Thermal noise of RLC circuits and passive networks

Premises and conventions

A resistance R, an inductance L and a capacitance C, all positive and constant, form a closed series loop. The capacitor carries the charge q, and the current is I = dq/dt. Angle brackets denote ensemble averages, and k is Boltzmann's constant.

Premise 1. The loop obeys the Langevin equation

L dI/dt + RI + q/C = ξ(t).   (1)

The noise voltage ξ of the resistor is Gaussian, with zero mean and ⟨ξ(t)ξ(t′)⟩ = 2D δ(t − t′). Its strength D is to be found.

Premise 2. The circuit is classical and in equilibrium at temperature T. By equipartition, each quadratic term of the energy LI²/2 + q²/(2C) has the mean kT/2.

Premise 3. Two undriven systems at the same temperature exchange no net mean power (the second law).

Amplitudes vary as exp(iωt), with ω = 2πf. Spectral densities are one-sided and per hertz. For a stationary signal x of zero mean, the Wiener–Khinchin theorem reads

S_x(f) = 2 ∫ ⟨x(t)x(0)⟩ exp(−iωt) dt,   ⟨x²⟩ = ∫ S_x df.

The time integral covers the whole axis. Integrals over f or ω run from 0 to ∞ throughout. If y is the response to x through a stable linear transfer function H(ω), then S_y = |H|² S_x and ⟨xy⟩ = ∫ (Re H) S_x df. Spectra of independent contributions add.

Define the resonance frequency by ω₀ = 2πf₀ = 1/√(LC), the damping rate by γ = R/L and the quality factor by Q = ω₀/γ.

Step 1. Fix the strength of the noise

Predict: equipartition imposes two conditions, one on the inductor and one on the capacitor. Can a single constant D meet both?

During a short time dt the source delivers an impulse W, the time integral of ξ. It has zero mean and variance 2D dt, and it is independent of q and I at the start of the interval. Equation (1) gives

dq = I dt,   dI = −(γI + ω₀²q) dt + W/L.

Form the changes of q², qI and I², and average them. The square of W contributes at order dt and must be kept:

d⟨q²⟩/dt = 2⟨qI⟩,
d⟨qI⟩/dt = ⟨I²⟩ − γ⟨qI⟩ − ω₀²⟨q²⟩,
d⟨I²⟩/dt = −2γ⟨I²⟩ − 2ω₀²⟨qI⟩ + 2D/L².

In equilibrium the left sides vanish. The first equation gives ⟨qI⟩ = 0, the third then gives ⟨I²⟩ = D/(RL), and the second gives ⟨q²⟩ = DC/R. The inductor and the capacitor therefore hold the same mean energy D/(2R), and one choice meets both conditions:

D = RkT,   ⟨q²⟩ = CkT,   ⟨I²⟩ = kT/L.   (2)

Inserting the delta correlation into the definition of the spectrum gives Nyquist's formula,

S_ξ = 4D = 4kTR,   (3)

which contains neither L nor C.

Step 2. Find the spectra

Predict: the source is white. At what frequency does the current noise peak, and how high is the peak?

For amplitudes at frequency ω, equation (1) becomes L(ω₀² − ω² + iγω)q = ξ. Multiplying (3) by the squared modulus of the transfer function from ξ to q gives

S_q = (4kTR/L²) / [(ω₀² − ω²)² + (Rω/L)²].   (4)

The current amplitude is iωq, so S_I = ω²S_q. Introduce u = ω − ω₀²/ω, in terms of which the series branch has the impedance Z_s = R + iLu. Then

S_I = 4kTR/(R² + L²u²) = 4kT Re(1/Z_s).   (5)

The maximum lies at u = 0, that is at f₀, and its height is 4kT/R.

Step 3. Integrate the spectra

Predict: halving R doubles the peak of S_I. What happens to the area under it?

Write Δ = (ω₀² − ω²)² + γ²ω² = ω²(u² + γ²). The two integrals needed are

J₀ = ∫ dω/Δ,   J₂ = ∫ ω² dω/Δ.

Substituting ω → ω₀²/ω in J₀ shows that J₂ = ω₀²J₀. As ω runs from 0 to ∞, u rises from −∞ to ∞, with du = (1 + ω₀²/ω²) dω. Hence

J₂ + ω₀²J₀ = ∫ du/(u² + γ²) = π/γ,

so J₂ = π/(2γ) and J₀ = π/(2γω₀²). With df = dω/(2π),

∫ S_q df = (4kTR/L²)/(4γω₀²) = CkT,
∫ S_I df = (4kTR/L²)/(4γ) = kT/L.   (6)

Both areas agree with (2) and are independent of R. Halving R changes the shape of the spectrum and leaves the variance unchanged.

Step 4. Find the noise bandwidth

Define the noise bandwidth B as the width of a rectangle with the same height and area as the peak of S_I.

Predict: is B equal to the full width at half maximum?

Dividing the area by the height gives

B = (kT/L)/(4kT/R) = R/(4L) = πf₀/(2Q).   (7)

By (5), the half-maximum points satisfy u = ±γ. Their angular frequencies are [√(γ² + 4ω₀²) ± γ]/2, which differ by γ. The full width in hertz is thus γ/(2π) = f₀/Q, and B is π/2 times this width. No step assumed a large Q, so (4) to (7) hold for every Q > 0.

Step 5. Balance the power with a general network

Premise 4. A two-terminal network is linear, time-invariant, passive (Re Z ≥ 0), undriven and at the uniform temperature T. At its terminals it acts as an impedance Z(ω) in series with a stationary noise voltage V of zero mean (the Thévenin form). This source is independent of the load and of noise sources outside the network. Its spectrum S_V is bounded and continuous, and so is Z apart from a possible series capacitor or inductor.

Connect the series RLC branch, also at T, across the terminals as a probe. The total impedance is Z_t = Z + Z_s, and the current into the network has the amplitude I = (ξ − V)/Z_t.

Predict: which part of Z decides how much power the network takes from the probe?

The terminal voltage has the amplitude V + ZI. Averaging its product with the current, and using the independence of ξ and V, gives the mean power into the network:

P = ∫ [(Re Z)(S_ξ + S_V)/|Z_t|² − S_V Re(1/Z_t)] df.

Since Re(1/Z_t) = (R + Re Z)/|Z_t|², the terms in S_V Re Z cancel. With (3),

P = ∫ R (4kT Re Z − S_V)/|Z_t|² df.   (8)

The first term is the power that the probe's source deposits in the resistive part of Z. The second is the power that the network's source deposits in R. Premise 3 requires P = 0.

Step 6. Isolate one frequency

Predict: a vanishing integral need not have a vanishing integrand. What freedom is left to force it?

The balance holds for every probe, so we may let L grow at fixed ω₀, with C = 1/(Lω₀²). Any series capacitor or inductor of the network is first counted as part of the probe's C or L, which leaves Z bounded. Change the variable to the probe's reactance X = Lu, for which

L df = dX / [2π(1 + ω₀²/ω²)],   |Z_t|² = (R + Re Z)² + (X + Im Z)².

At fixed X, the limit L → ∞ sends ω to ω₀ and L df to dX/(4π). The bounds in Premise 4 keep the integrand of LP below a fixed integrable function of X, so dominated convergence lets us take the limit inside the integral. The remaining Lorentzian integrates over all X to π/(R + Re Z), and

LP → R (4kT Re Z − S_V) / [4(R + Re Z)],

with Z and S_V evaluated at the probe's resonance. Because P = 0 for every L, this limit vanishes. The resonance can be placed at any positive frequency, so

S_V(f) = 4kT Re Z(ω).   (9)

Short-circuiting the terminals gives a current of amplitude V/Z wherever Z ≠ 0. The admittance Y = 1/Z has Re Y = (Re Z)/|Z|², so the short-circuit current has the spectrum

S_I(f) = S_V/|Z|² = 4kT Re Y(ω).   (10)

Equations (9) and (10) hold for f > 0 and for every network that meets Premise 4, with Premises 1 to 3 in force.

Step 7. Apply the result to a quartz crystal

Model the crystal by the Butterworth–van Dyke circuit. A series branch R, L, C represents one mechanical mode, and a lossless electrode capacitance C₀ lies in parallel with it:

Y = iωC₀ + 1/Z_s.

Predict: do the short-circuit current and the open-circuit voltage show the same resonance frequency?

The term iωC₀ is imaginary, so (10) returns the current spectrum (5), peaked at f₀. For the voltage, define

C_e = CC₀/(C + C₀),   ω_p² = 1/(LC_e) = ω₀² + 1/(LC₀).

The parallel resonance frequency is then f_p = ω_p/(2π) = f₀√(1 + C/C₀). Inverting Y gives

Z = [1/(iωC₀)] [1 − (ω_p² − ω₀²)/(ω_p² − ω² + iγω)].

This is a series capacitor C + C₀ plus a bounded continuous part, as Premise 4 allows. Taking the real part and using (9),

S_V = [4kTR/(L²C₀²)] / [(ω_p² − ω²)² + γ²ω²].   (11)

The voltage therefore resonates at f_p, above f₀, and there Re Z = 1/(Rω_p²C₀²). Equation (11) is (4) with C replaced by C_e and divided by C₀², so (6) gives its area at once:

⟨V²⟩ = kT C_e/C₀² = kT/C₀ − kT/(C + C₀) = S_V(f_p) B.   (12)

Predict: equipartition applied to C₀ suggests kT/C₀. Where has the difference gone?

Let q₀ be the charge on C₀. With the terminals open, the sum N = q + q₀ is conserved. Put p = q − NC/(C + C₀). The electric energy and the terminal voltage become

q²/(2C) + q₀²/(2C₀) = N²/[2(C + C₀)] + p²/(2C_e),
q₀/C₀ = N/(C + C₀) − p/C₀.

At fixed N, equipartition gives ⟨p²⟩ = C_e kT, which reproduces (12) as the variance of the voltage. An ensemble in which N is also thermally distributed has ⟨N²⟩ = (C + C₀)kT. That adds a static offset of variance kT/(C + C₀) and restores kT/C₀.

Numerical illustration

Take a model crystal at T = 300 K with the assumed parameters f₀ = 10 MHz, C = 20 fF, R = 10 Ω and C₀ = 5 pF. All the results below belong to this model.

The inductance is L = 1/(ω₀²C) = 12.7 mH, and Q = 7.96 × 10⁴. The current peak has a full width at half maximum of 126 Hz and, by (7), a noise bandwidth B = 197 Hz.

With the terminals shorted, the peak height is 4kT/R = 1.66 × 10⁻²¹ A²/Hz. Multiplying by B gives kT/L, so the root-mean-square current is 5.72 × 10⁻¹⁰ A. The root-mean-square charge on C is √(CkT) = 9.10 × 10⁻¹⁸ coulomb.

Step 3 showed that R changes the shape of the spectrum but not its area. The plot shows this for the short-circuit spectrum (5) of the model crystal, with R = 10 Ω and with half and twice that value, at fixed L, C and T = 300 K. Each halving of R doubles the peak height 4kT/R and halves the width, so the area under each complete curve remains kT/L = 3.27 × 10⁻¹⁹ A².

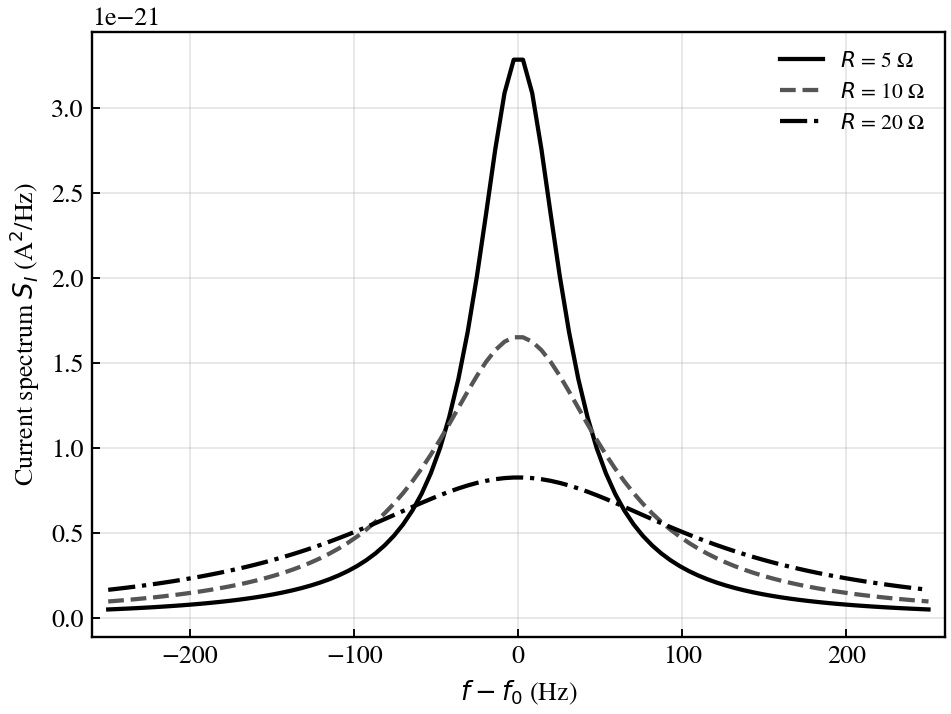

Predict: with the terminals open, what fraction of kT/C₀ lies under the voltage spectrum?

The resonance moves up by f_p − f₀ = 20.0 kHz. There Re Z = 1.01 × 10⁶ Ω, so S_V(f_p) = 1.67 × 10⁻¹⁴ V²/Hz. Equation (12) gives a root-mean-square voltage of 1.82 × 10⁻⁶ V, against √(kT/C₀) = 2.88 × 10⁻⁵ V. The ratio of the two variances is C/(C + C₀), or 0.398 percent.